# Longest elastic tunnelling time in an oxide between two electrodes

A defect in a gate oxide can exchange an electron with the channel and with the gate. The short argument runs: *the escape rate falls exponentially with distance; the two rates add; the occupations cancel; the sum is smallest at mid-oxide; so the time constant is bounded.* For equal barriers and prefactors at the two electrodes its result is

$$\tau(x)\le\tau_{\max}=\frac{\tau_0}{2}\,e^{\kappa t_{\mathrm{ox}}}. \tag{1}$$

Here $\tau(x)$ is the relaxation time of the occupancy of a defect at distance $x$ from the channel, $t_{\mathrm{ox}}$ is the oxide thickness, $\kappa$ is the decay constant of the wave function in the oxide, and $\tau_0$ is a prefactor. The letter $t$ without a subscript denotes time. The comments below supply the premises and the steps, phrase by phrase.

## At "a defect in a gate oxide": five premises

1. **Barrier.** The electron moves along one coordinate $z$, with the same effective mass $m$ in all regions. The channel fills $z<0$, the oxide $0<z<t_{\mathrm{ox}}$ and the gate $z>t_{\mathrm{ox}}$. The potential energy is zero in both electrodes and $U>0$ in the oxide.

2. **Defect.** The defect is the attractive well $-(\hbar^2\kappa/m)\,\delta(z-x)$. It holds one electron or none, and spin is not counted. In an unbounded oxide its level lies at $E_d$, a depth $\Delta=U-E_d$ below the top of the barrier.

3. **Elastic transfer.** The level does not move when the charge of the defect changes, and the electron keeps its energy in a transfer. The level lies in the range $0<E_d<U$, so both electrodes have propagating states at that energy, with wave number $k=\sqrt{2mE_d}/\hbar$.

4. **Reservoirs.** Each electrode $i$ (ch for channel, g for gate) stays in equilibrium at temperature $T$ and chemical potential $\mu_i$, and keeps no memory of a transfer. Its states at the defect energy are occupied with probability $f_i=1/[1+e^{(E_d-\mu_i)/k_BT}]$.

5. **Weak coupling.** The factors $\epsilon_{\mathrm{ch}}=e^{-2\kappa x}$ and $\epsilon_{\mathrm g}=e^{-2\kappa(t_{\mathrm{ox}}-x)}$ satisfy $\kappa t_{\mathrm{ox}}\epsilon_i\ll1$, $\epsilon_i\ll 1$, $\epsilon_i\Delta\ll E_d$ and $\epsilon_i\Delta\ll k_BT$. Rates are computed to first order in them, and $x$ ranges over the positions where these conditions hold.

## At "falls exponentially": where $\kappa$ and $\tau_0$ come from

Integrating the Schrödinger equation across the well gives the jump condition

$$\psi'(x^+)-\psi'(x^-)=-2\kappa\,\psi(x). \tag{2}$$

In an unbounded oxide the normalised solution that obeys it and decays on both sides is $\psi_d=\sqrt{\kappa}\,e^{-\kappa|z-x|}$. Away from the well the Schrödinger equation then requires $\Delta=\hbar^2\kappa^2/2m$. The barrier that sets $\kappa$ is therefore measured from the defect level.

Now put the channel back. The tail of $\psi_d$ arrives at $z=0$ with amplitude $B=\sqrt{\kappa}\,e^{-\kappa x}$. With the time dependence $e^{-iEt/\hbar}$, a wave leaving into the channel is $e^{-ikz}$, so write

$$\psi=B\left(e^{\kappa z}+r\,e^{-\kappa z}\right)\quad(0<z<x),\qquad \psi=BA\,e^{-ikz}\quad(z<0).$$

Continuity of $\psi$ and $\psi'$ at the interface gives $1+r=A$ and $\kappa(1-r)=-ikA$. Solving these,

$$r=\frac{\kappa+ik}{\kappa-ik},\qquad A=\frac{2\kappa}{\kappa-ik}. \tag{3}$$

Since $|r|=1$, the reflected wave at the defect is smaller than $\psi_d$ by the factor $\epsilon_{\mathrm{ch}}$, and the normalisation is unchanged to leading order. The escape rate into an empty channel is then the outgoing probability current, $(\hbar k/m)|A|^2B^2$. The gate is the mirror image of the channel, with $x$ replaced by $t_{\mathrm{ox}}-x$. Hence

$$\Gamma_{\mathrm{ch}}=\frac{e^{-2\kappa x}}{\tau_0},\qquad \Gamma_{\mathrm g}=\frac{e^{-2\kappa(t_{\mathrm{ox}}-x)}}{\tau_0}, \tag{4}$$

$$\frac1{\tau_0}=\frac{4\hbar k\kappa^3}{m(k^2+\kappa^2)}=\frac{8\Delta}{\hbar}\,\frac{\sqrt{E_d\Delta}}{U}. \tag{5}$$

The 2 in the exponent comes from squaring the amplitude. The prefactor is independent of $x$ and of temperature. Both $\kappa$ and $\tau_0$ depend on $E_d$, so each level energy will have its own bound.

## At "the two rates add": what happens to interference

One wave function leaks through both interfaces, so additivity needs a proof. Seek a solution with outgoing waves in both electrodes and complex energy $E=U-\hbar^2q^2/2m$. Let $r$ be given by Eq. (3) with $q$ in place of $\kappa$ and $\sqrt{2mE}/\hbar$ in place of $k$, and define

$$a=r\,e^{-2qx},\qquad b=r\,e^{-2q(t_{\mathrm{ox}}-x)}.$$

On the channel side of the well $\psi\propto e^{qz}+re^{-qz}$, so $\psi'/\psi=q(1-a)/(1+a)$ at $z=x^-$. By mirror symmetry $\psi'/\psi=-q(1-b)/(1+b)$ at $z=x^+$. Insert both in Eq. (2) and clear the denominators, using $(1-a)(1+b)+(1-b)(1+a)=2(1-ab)$:

$$q\,(1-ab)=\kappa\,(1+a)(1+b). \tag{6}$$

To first order $q=\kappa(1+a+b)$, with $a$ and $b$ evaluated at $q=\kappa$. The energy is then

$$E=E_d-2\Delta\,r\,(\epsilon_{\mathrm{ch}}+\epsilon_{\mathrm g}).$$

The probability decays at the rate $-2\,\mathrm{Im}\,E/\hbar$. Equation (3) gives $\mathrm{Im}\,r=2k\kappa/(k^2+\kappa^2)$, so this rate is

$$\frac{8\Delta}{\hbar}\,\frac{k\kappa}{k^2+\kappa^2}\,(\epsilon_{\mathrm{ch}}+\epsilon_{\mathrm g})=\Gamma_{\mathrm{ch}}+\Gamma_{\mathrm g},$$

with the same $\tau_0$ as in Eq. (5). Terms that involve both interfaces, such as $ab$, are of second order.

The real part of $E$ is shifted by at most $2\Delta(\epsilon_{\mathrm{ch}}+\epsilon_{\mathrm g})$. By premise 5 this shift and the level width $\hbar(\Gamma_{\mathrm{ch}}+\Gamma_{\mathrm g})$ are small against $E_d$ and $k_BT$. That is why $k$ and $f_i$ may be evaluated at the unshifted, sharp level.

## At "the occupations cancel": the rate equation

By Fermi's golden rule, which applies under premises 4 and 5, the transfer rate between the defect and an electrode state of the same energy is proportional to the squared modulus of their coupling. The Hamiltonian is Hermitian, so this factor is the same in both directions. Summed over the states of an empty electrode it gives $\Gamma_i$.

Capture needs an occupied electrode state and emission needs an empty one. The capture rate of an empty defect and the emission rate of a full one are therefore

$$w_+=\Gamma_{\mathrm{ch}}f_{\mathrm{ch}}+\Gamma_{\mathrm g}f_{\mathrm g},\qquad w_-=\Gamma_{\mathrm{ch}}(1-f_{\mathrm{ch}})+\Gamma_{\mathrm g}(1-f_{\mathrm g}).$$

The probability $p$ that the defect is full obeys

$$\frac{dp}{dt}=w_+(1-p)-w_-p=w_+-(w_++w_-)\,p.$$

For constant chemical potentials the solution is $p(t)=p_\infty+[p(0)-p_\infty]e^{-t/\tau}$, where

$$\frac1\tau=w_++w_-=\Gamma_{\mathrm{ch}}+\Gamma_{\mathrm g},\qquad p_\infty=\frac{\Gamma_{\mathrm{ch}}f_{\mathrm{ch}}+\Gamma_{\mathrm g}f_{\mathrm g}}{\Gamma_{\mathrm{ch}}+\Gamma_{\mathrm g}}. \tag{7}$$

Each electrode contributes $\Gamma_if_i+\Gamma_i(1-f_i)=\Gamma_i$ to the sum. Temperature and chemical potentials thus fix where the occupancy goes, and they drop out of how fast it gets there.

The cancellation survives if the $f_i$ vary in time while the barrier stays fixed. The difference of two solutions of the rate equation obeys $d(\delta p)/dt=-\delta p/\tau$, so a defect forgets its initial state at the rate $1/\tau$ under any such drive.

## At "smallest at mid-oxide": the bound

Measure the position from the middle, $y=x-t_{\mathrm{ox}}/2$. The exponents in Eq. (4) become $-\kappa t_{\mathrm{ox}}-2\kappa y$ and $-\kappa t_{\mathrm{ox}}+2\kappa y$. Taking out the common factor,

$$\frac1{\tau}=\frac{2}{\tau_0}\,e^{-\kappa t_{\mathrm{ox}}}\cosh 2\kappa y,\qquad\text{so}\qquad \tau=\frac{\tau_{\max}}{\cosh 2\kappa y}. \tag{8}$$

The hyperbolic cosine equals 1 at $y=0$ and exceeds 1 elsewhere. This proves Eq. (1) under premises 1 to 5, with equality at mid-oxide.

The exponent of $\tau_{\max}$ is $\kappa t_{\mathrm{ox}}$ because the slowest defect tunnels through half the oxide, $2\kappa\cdot t_{\mathrm{ox}}/2$. The factor $1/2$ appears because that defect has two equally fast exits. Two consequences follow from Eq. (8). The layer in which $\tau\ge\tau_{\max}/2$ has the width $\operatorname{arcosh}(2)/\kappa$, whatever the oxide thickness. And each added thickness $(\ln 10)/\kappa$ multiplies $\tau_{\max}$ by ten.

## At "the time constant is bounded": which one

Three times belong to one defect. Besides $\tau$ there are the mean waiting time for capture, $\tau_{\mathrm c}=1/w_+$, and that for emission, $\tau_{\mathrm e}=1/w_-$. Equation (7) gives $w_+=p_\infty/\tau$ and $w_-=(1-p_\infty)/\tau$, so

$$\tau_{\mathrm c}=\frac{\tau}{p_\infty},\qquad \tau_{\mathrm e}=\frac{\tau}{1-p_\infty}.$$

Both are longer than $\tau$. One of $p_\infty$ and $1-p_\infty$ is at least $1/2$, so the shorter waiting time obeys

$$\min(\tau_{\mathrm c},\tau_{\mathrm e})\le2\tau\le\tau_0\,e^{\kappa t_{\mathrm{ox}}}. \tag{9}$$

For the longer one, take a common chemical potential $\mu$. Then $p_\infty$ is the Fermi function, and

$$\tau_{\mathrm c}=\tau\left[1+e^{(E_d-\mu)/k_BT}\right],\qquad \tau_{\mathrm e}=\tau\left[1+e^{(\mu-E_d)/k_BT}\right]. \tag{10}$$

The longer time exceeds $\tau$ by the factor $1+e^{|E_d-\mu|/k_BT}$, which contains no tunnelling parameter. Equation (1) therefore does not bound it. A defect far below $\mu$ keeps its electron for a long time, but once emptied it refills in a time close to $\tau$. What the premises exclude is a defect whose capture and emission times, under the same conditions, both exceed $\tau_0e^{\kappa t_{\mathrm{ox}}}$.

## At "equal barriers and prefactors": what the symmetry is needed for

Let the band bottoms of the two electrodes differ while the oxide barrier stays flat. The electrodes share $\kappa$ but have different $k$, so the first form of Eq. (5) gives two prefactors, $\tau_{0,\mathrm{ch}}$ and $\tau_{0,\mathrm g}$. The product of the two rates is still independent of position:

$$\Gamma_{\mathrm{ch}}\Gamma_{\mathrm g}=\frac{e^{-2\kappa t_{\mathrm{ox}}}}{\tau_{0,\mathrm{ch}}\,\tau_{0,\mathrm g}}.$$

From $(\sqrt{\Gamma_{\mathrm{ch}}}-\sqrt{\Gamma_{\mathrm g}})^2\ge0$ follows $\Gamma_{\mathrm{ch}}+\Gamma_{\mathrm g}\ge2\sqrt{\Gamma_{\mathrm{ch}}\Gamma_{\mathrm g}}$, and hence

$$\tau\le\tfrac12\sqrt{\tau_{0,\mathrm{ch}}\,\tau_{0,\mathrm g}}\;e^{\kappa t_{\mathrm{ox}}}. \tag{11}$$

Equality requires equal rates, which occur at

$$x_*=\frac{t_{\mathrm{ox}}}{2}+\frac{1}{4\kappa}\ln\frac{\tau_{0,\mathrm g}}{\tau_{0,\mathrm{ch}}},$$

provided this point lies in the range of premise 5. The slowest site moves towards the more weakly coupled electrode. The symmetry thus serves to place the maximum in the middle, and a bound exists without it.

Premise 3 cannot be relaxed in the same way. If the gate has no propagating state at $E_d$, it takes no current and $\Gamma_{\mathrm g}=0$. Then $\tau=\tau_0e^{2\kappa x}$, which is already $2\tau_{\max}$ at mid-oxide and keeps growing towards the gate.

## At "one coordinate": a point defect in three dimensions

Keep the planar barrier, let the electron move in three dimensions, and replace the well by a zero-range centre of the same depth $\Delta$. Its normalised state is $\sqrt{\kappa/2\pi}\,e^{-\kappa s}/s$, where $s$ is the distance from the centre. The Weyl expansion resolves it into lateral wave vectors $\mathbf Q$:

$$\frac{e^{-\kappa s}}{s}=\int\frac{d^2Q}{(2\pi)^2}\,\frac{2\pi}{\kappa_Q}\,e^{i\mathbf Q\cdot\boldsymbol\rho}\,e^{-\kappa_Q|z-x|},\qquad \kappa_Q=\sqrt{\kappa^2+Q^2},$$

with $\boldsymbol\rho$ the lateral position. A planar interface conserves $\mathbf Q$. Each component is therefore matched as in Eq. (3), with $\kappa_Q$ for $\kappa$ and $k_Q=\sqrt{k^2-Q^2}$ for $k$. Components with $Q>k$ do not propagate in the electrode and carry no current.

A component with $Q<k$ arrives with squared amplitude $(\kappa/2\pi)(2\pi/\kappa_Q)^2e^{-2\kappa_Qx}$. Its current is this quantity times $(\hbar k_Q/m)\,4\kappa_Q^2/(k^2+\kappa^2)$. By Parseval's theorem the currents add with the measure $Q\,dQ/2\pi$, and the escape rate into the channel is

$$G(x)=\frac{1}{\tau_0\,k\kappa^2}\int_0^kQ\,k_Q\,e^{-2\kappa_Qx}\,dQ, \tag{12}$$

where $\tau_0$ is still that of Eq. (5).

The function $G$ is a sum of exponentials with positive weights, so $G''>0$. The total rate $G(x)+G(t_{\mathrm{ox}}-x)$ is then convex and symmetric about the middle, and its minimum again lies there. The longest relaxation time is $\tau_{\max}^{\mathrm{pt}}=1/[2G(t_{\mathrm{ox}}/2)]$. Using $\int_0^kQk_Q\,dQ=k^3/3$ and $\kappa\le\kappa_Q\le\sqrt{\kappa^2+k^2}$ in Eq. (12) gives

$$\frac{3\Delta}{E_d}\le\frac{\tau_{\max}^{\mathrm{pt}}}{\tau_{\max}}\le\frac{3\Delta}{E_d}\,e^{(\sqrt{\kappa^2+k^2}-\kappa)\,t_{\mathrm{ox}}}. \tag{13}$$

The position of the maximum carries over to a point defect. Its value follows from Eq. (1) after $\tau_0$ has been multiplied by this ratio.

## At "bounded", once more: how a recovery transient ends

Return to the rates of Eq. (4). Let independent defects of one energy fill the central slab $|y|\le w$ with uniform density $N$ per volume. Let each start with the same excess occupancy $\delta p$ over its stationary value. With $\theta=t/\tau_{\max}$ and the substitution $u=2\kappa y$, Eq. (8) gives the excess number of electrons per area,

$$n(t)=\frac{N\,\delta p}{\kappa}\int_0^{u_w}e^{-\theta\cosh u}\,du=\frac{N\,\delta p}{\kappa}\,\left[K_0(\theta)-R\right],\qquad u_w=2\kappa w. \tag{14}$$

The modified Bessel function $K_0(\theta)$ is the same integral taken to infinity, and $R$ is the part beyond $u_w$. For $v>0$ the addition theorem gives $\cosh(u_w+v)>\cosh u_w+\cosh v-1$, so with $u=u_w+v$ in the integral for $R$,

$$0<R<e^{-\theta(\cosh u_w-1)}\,K_0(\theta).$$

Thus $R$ can be dropped against $K_0$ once $\theta(\cosh u_w-1)\gg1$. If also $\theta\ll1$, the expansion $K_0\simeq\ln(2/\theta)-\gamma$, with Euler's constant $\gamma$, gives a recovery linear in $\ln t$. For $\theta\gg1$ the asymptotic form $K_0\simeq\sqrt{\pi/2\theta}\,e^{-\theta}$ takes over. The logarithmic recovery ends near $\tau_{\max}$, because no slower defects remain to continue it.

## In numbers: a 2 nm SiO$_2$ gate oxide

Represent the oxide by the model above, with $t_{\mathrm{ox}}$ = 2 nm and $T$ = 300 K. The assumed parameters are an effective mass of 0.5 electron masses, a barrier $U$ = 3.1 eV and a level $E_d$ = 0.1 eV above the band bottom of the electrodes. All the results below are the model's.

The depth of the level is $\Delta$ = 3 eV, which gives $\kappa$ = 6.27 nm$^{-1}$ and $\kappa t_{\mathrm{ox}}$ = 12.55. Equation (5) gives $\tau_0$ = 1.55 × 10⁻¹⁶ s. With $e^{\kappa t_{\mathrm{ox}}}$ = 2.82 × 10⁵, Eq. (1) yields

**$\tau_{\max}$ = 21.9 ps.**

Equations (4) and (7) give the following times on the channel side. Those on the gate side are their mirror images.

| $x$ (nm) | $1/\Gamma_{\mathrm{ch}}$ (ps) | $1/\Gamma_{\mathrm g}$ (ps) | $\tau$ (ps) |
|---|---|---|---|
| 0.7 | 1.01 | 1890 | 1.01 |
| 0.8 | 3.56 | 538 | 3.53 |
| 0.9 | 12.5 | 153 | 11.5 |
| 1.0 | 43.8 | 43.8 | 21.9 |

Premise 5 is hardest to meet in the first row. There $\epsilon_{\mathrm{ch}}\Delta$ = 0.459 meV, small against both $E_d$ and $k_BT$ = 25.9 meV, and $\kappa t_{\mathrm{ox}}\epsilon_{\mathrm{ch}}$ = 0.0019. Solving Eq. (6) by iteration, without expanding it, gives a decay time of 1.019 ps at that site, against the first-order value 1.013 ps. At mid-oxide it gives 21.882 ps against 21.875 ps.

The plot below shows the three times of the table as functions of $x$, from Eqs. (4) and (7) with $t_{\mathrm{ox}}$ = 2 nm and $E_d$ = 0.1 eV. Each single-electrode time grows exponentially with the distance from its electrode, and away from the middle $\tau$ follows the shorter of the two. They cross at mid-oxide, where $\tau$ is half their common value and reaches its maximum, $\tau_{\max}$ = 21.9 ps.

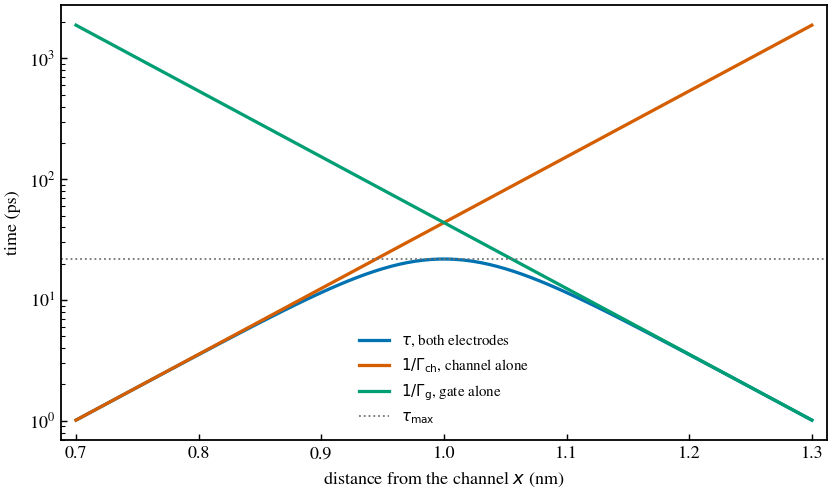

The layer with $\tau\ge\tau_{\max}/2$ is 0.210 nm wide. For defects spread over a slab with $w$ = 0.3 nm, Eq. (14) leaves the fraction $K_0(\theta)/u_w$ of the initial excess charge. This is 0.112 at $t=\tau_{\max}$ and 9.8 × 10⁻⁴ at $t=5\tau_{\max}$.

Place a common chemical potential 0.1 eV above the level. For the mid-oxide defect Eq. (10) gives $\tau_{\mathrm c}$ = 22.3 ps and $\tau_{\mathrm e}$ = 1.07 ns. The emission time exceeds $\tau_{\max}$, while the capture time respects the limit of 43.8 ps set by Eq. (9).

For a point defect of the same depth, Eq. (12) gives $\tau_{\max}^{\mathrm{pt}}$ = 2.14 ns. Its ratio to $\tau_{\max}$ is 97.7, between the limits 90 and 111 of Eq. (13).

A relaxation time of 1 s would exceed even the point-defect maximum by a factor of 4.7 × 10⁸, so it cannot arise from elastic exchange at this level in this model oxide. In the one-dimensional model $\tau_{\max}$ gains a factor of ten for every 0.367 nm of added oxide, and it reaches 1 s at a thickness of 5.91 nm.